PROBLEM

A vacancy and an interstitial are created as a Frenkel pair at separation r₀.
(a) For a neutral pair, find the probability that the partners have recombined by time t, and the probability that they escape from each other.
(b) Find the escape probability for oppositely charged partners.
(c) Derive the law by which the escaped defects then recombine with unrelated partners, and compare the dependence of the two stages on dose and temperature.
(d) Evaluate the charged case for a model of Frenkel pairs in Ge.

PREMISES AND CONVENTIONS

P1. The solid is an isotropic continuum. The interstitial and the vacancy diffuse independently with coefficients Dᵢ and Dᵥ, apart from their mutual force.
P2. A pair recombines at once when its separation r reaches the capture radius R. R does not depend on temperature, and r₀ > R.
P3. Neutral partners exert no force on each other for r > R. Charged partners carry +e and −e and have the energy U(r) = −e²/(4πε₀εr), where ε is the static relative permittivity. Screening by other charges is left out.
P4. Mobilities obey the Einstein relation: a force F gives a defect with diffusion coefficient Dⱼ the drift velocity DⱼF/(kT).
P5. All pairs are created at t = 0 with the same r₀. The concentration of created pairs, called the dose, is c_p.
P6. Defects that escape their own partners are distributed independently and uniformly. Their encounters obey dc/dt = −k c², where c is the concentration of vacancies and equals that of interstitials.

Define the length r_c by U(r_c) = −kT:

r_c = e²/(4πε₀εkT), so that U(r) = −kT r_c/r.

SOLUTION

Step 1. Equation for the relative motion

In a short time τ the separation vector changes by δ = δᵢ − δᵥ. The random parts are independent, so their variances add: each Cartesian component of δ has variance 2Dτ, with

D = Dᵢ + Dᵥ.

The forces on the partners are equal and opposite, so the relative drift velocity is −(D/kT)∇U. Its radial component is

v = −(D/kT) dU/dr = −D r_c/r².

The minus sign means approach. For neutral partners v = 0, which is the case r_c = 0.

Let P(r,t) be the probability that a pair started at separation r has recombined by time t. Split the time t + τ into a first interval τ and the remaining time t. Then P(r,t+τ) is the mean of P(|r+δ|,t) over δ. Expanding to first order in τ, with mean displacement vτ and variance 2Dτ per component, gives

∂P/∂t = D [∂²P/∂r² + (2/r − r_c/r²) ∂P/∂r].   (1)

The conditions are P(R,t) = 1 and P(r,0) = 0 for r > R.

Step 2. Neutral pair: recombination by time t

Set r_c = 0 and u = rP. Since ∂²u/∂r² = r ∂²P/∂r² + 2 ∂P/∂r, equation (1) becomes

∂u/∂t = D ∂²u/∂r², with u(R,t) = R and u(r,0) = 0.

Because P ≤ 1, u grows at most linearly with r, and within this class the solution is unique. Try u = R F(ξ) with ξ = (r − R)/√(4Dt). Then

∂u/∂t = −R ξF′/(2t) and D ∂²u/∂r² = R F″/(4t).

Equating them gives F″ = −2ξF′, hence F′ = A exp(−ξ²). The conditions F(0) = 1 and F(∞) = 0 fix

F(ξ) = (2/√π) ∫ from ξ to ∞ of exp(−s²) ds = erfc ξ.

Therefore

P(r₀,t) = (R/r₀) erfc[(r₀ − R)/√(4Dt)].   (2)

As t → ∞ the argument tends to 0 and erfc tends to 1. The pair recombines eventually with probability R/r₀ and escapes with probability

S₀ = 1 − R/r₀.   (3)

Step 3. Charged pair: escape probability

Surround the sink by a sphere of radius L > r. The separation leaves the shell between R and L in a finite time with probability one. Let h(r) be the probability that it leaves through L. Averaging h over a first short step, as in Step 1, gives the time-independent form of (1):

h″ + (2/r − r_c/r²) h′ = 0, with h(R) = 0 and h(L) = 1.

This is a first-order equation for h′, with the solution

h′ = A r⁻² exp(−r_c/r).

Since d/dr exp(−r_c/r) = (r_c/r²) exp(−r_c/r), a second integration and the two boundary values give

h(r) = [exp(−r_c/r) − exp(−r_c/R)] / [exp(−r_c/L) − exp(−r_c/R)].

A pair that recombines does so after a finite excursion, so it fails to reach L first once L is large enough. A pair that never recombines reaches every L. The limit L → ∞ is therefore the escape probability:

S(r₀) = [exp(−r_c/r₀) − exp(−r_c/R)] / [1 − exp(−r_c/R)].   (4)

Two limits follow.
For r_c → 0, expanding the exponentials to first order gives S = (1/R − 1/r₀)/(1/R) = 1 − R/r₀, which is (3).
For R → 0 at fixed r_c and r₀, exp(−r_c/R) → 0 and

S = exp(−r_c/r₀).   (5)

Equations (2) to (5) do not contain c_p. The fraction lost in this correlated stage is independent of dose.

Step 4. Neutral defects: encounters between unrelated partners

The concentration of escaped defects is c₀ = c_p S₀. Fix attention on one interstitial and count time from the start of this second stage. By P6 the vacancies around it have uniform density c. Per unit density, the mean number of arrivals by time t is

M(t) = ∫ from R to ∞ of 4πr² P(r,t) dr.

Insert (2) and substitute r = R + s√(4Dt). With ∫erfc s ds = 1/√π and ∫s erfc s ds = 1/4, both from 0 to ∞,

M(t) = 4πR [Dt + 2R√(Dt/π)].

The rate coefficient is its derivative,

k(t) = dM/dt = 4πRD [1 + R/√(πDt)].

Separating dc/dt = −k(t)c² gives 1/c = 1/c₀ + M(t). Measure time in units of t* = 1/(4πRDc₀), writing t = z t*. Then

c₀/c = 1 + z + 4√(z R³c₀).

At fixed z the last term vanishes in the dilute limit R³c₀ → 0. In that limit

1/c = 1/c₀ + 4πRDt.   (6)

The fraction surviving this stage is c/c₀ = 1/(1 + 4πRDc₀t). At a given time it depends on c₀, and through c₀ on the dose.

Step 5. Order of the two stages

By (2), the part of the correlated recombination still outstanding at time t after creation is

P(r₀,∞) − P(r₀,t) = (R/r₀) erf[(r₀ − R)/√(4Dt)].

Because erf x ≤ 2x/√π for x ≥ 0, this is at most

(R/r₀)(r₀ − R)/√(πDt) = S₀ R/√(πDt).

At t = z t* the bound equals 2S₀√(R³c₀/z).

Now choose the dividing time t_s = √(R²t*/D). It satisfies

t_s/t* = √(4πR³c₀) → 0 and Dt_s/R² = 1/√(4πR³c₀) → ∞

in the dilute limit. At t_s the outstanding correlated part has vanished, while on the scale t* no time has passed. The correlated stage thus precedes the second-order stage, and (6) may be started with c₀ = c_pS₀.

Step 6. Charged defects: second-order rate coefficient

Let g(r) be the steady density of vacancies around an interstitial, divided by its value far away. Then g(R) = 0 and g(∞) = 1. The inward current through every sphere is the same and equals k:

k = 4πr²D (dg/dr + r_c g/r²).

Multiply by exp(−r_c/r)/(4πDr²). The right-hand side becomes a total derivative:

(k/4πD) r⁻² exp(−r_c/r) = d/dr [g exp(−r_c/r)].

Integrating from R to ∞ gives (k/4πD)[1 − exp(−r_c/R)]/r_c = 1, so

k = 4πR_eff D, with R_eff = r_c/[1 − exp(−r_c/R)].   (7)

For r_c → 0 this returns R_eff = R; for R → 0 it gives R_eff = r_c. With this steady coefficient, and with the second stage taken to start after the correlated one has ended, P6 integrates to

1/c = 1/c₀ + 4πR_eff Dt, with c₀ = c_p S(r₀).   (8)

Step 7. Activation energies

Let D = D₀ exp(−E_m/kT), with D₀ and E_m constant.

Neutral pairs: in (2) and in (6) temperature enters through the product Dt alone. The time needed to reach a chosen recombined fraction, at fixed R, r₀ and c₀, is proportional to 1/D in both stages. Both stages have the activation energy E_m.

Charged pairs: D again multiplies t in both stages, but r_c also depends on temperature. Take ε constant, so that r_c is proportional to β = 1/(kT), and put y = r_c/R. Differentiating ln R_eff = ln r_c − ln(1 − e⁻ʸ) gives

d ln R_eff/dβ = kT [1 − y/(eʸ − 1)].

The activation energy of the second-order coefficient is therefore

−d ln k/dβ = E_m − kT [1 − y/(eʸ − 1)].   (9)

It equals E_m for y → 0 and E_m − kT for y → ∞.

Step 8. Numerical illustration: charged Frenkel pairs in a model of Ge

Data. The temperature is 300 K. The static dielectric constant of Ge at this temperature is 16.2 (compiled value, Ioffe Institute). The charges ±e, the capture radius R = 0.5 nm, the initial separation r₀ = 2 nm and the relative diffusion coefficient D = 10⁻¹⁴ cm²/s are assumed. The dose is set to c_p = 10¹⁶ cm⁻³. The results below belong to this model.

Length of the attraction:
r_c = e²/(4πε₀εkT) = 3.44 nm.
The mean spacing c_p^(−1/3) is 46.4 nm, more than ten times r_c.

Correlated stage: equation (4) gives
S = 0.178.
The small-sink form (5) gives 0.179. A neutral pair with the same R and r₀ would escape with probability 0.750 by (3). In this model the attraction lowers the escape probability by a factor of 4.20.

How far apart must the partners start for escape to become likely, with and without the attraction? The escape probabilities (3) and (4) are plotted against r₀, with R = 0.5 nm, T = 300 K and ε = 16.2 held fixed. The charged curve lies below the neutral one throughout: at r₀ = r_c it has reached only 0.367, against 0.855 for the neutral pair.

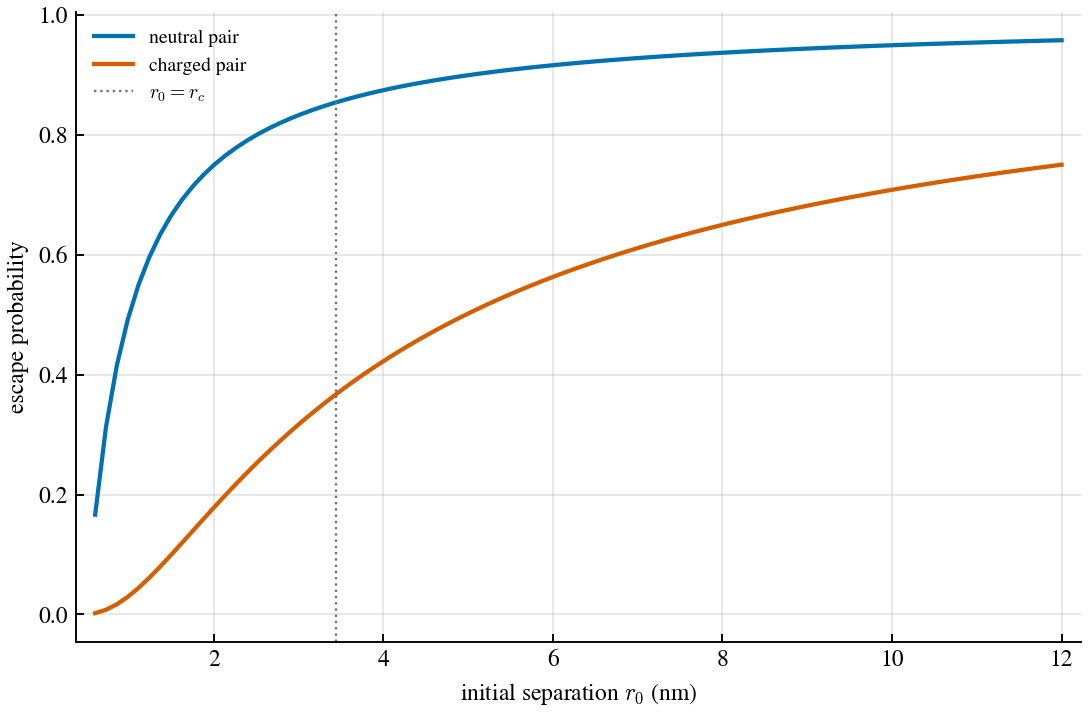

Concentration left for the second stage:
c₀ = c_pS = 1.78 × 10¹⁵ cm⁻³.

Second-order stage: equation (7) gives
R_eff = 3.44 nm and k = 4.33 × 10⁻²⁰ cm³/s.
By (8), c falls to c₀/2 after
1/(kc₀) = 1.30 × 10⁴ s.
After 10000 s of this stage the remaining concentration is
c = 1.01 × 10¹⁵ cm⁻³,
which is a fraction 0.101 of the pairs created.

Temperature dependence: by (9), with ε held constant, the activation energy of k lies 25.7 meV below E_m.

Effect of dose: if c_p is doubled, S keeps its value and the half-life 1/(kc₀) is halved. The first stage is independent of dose and the second is not.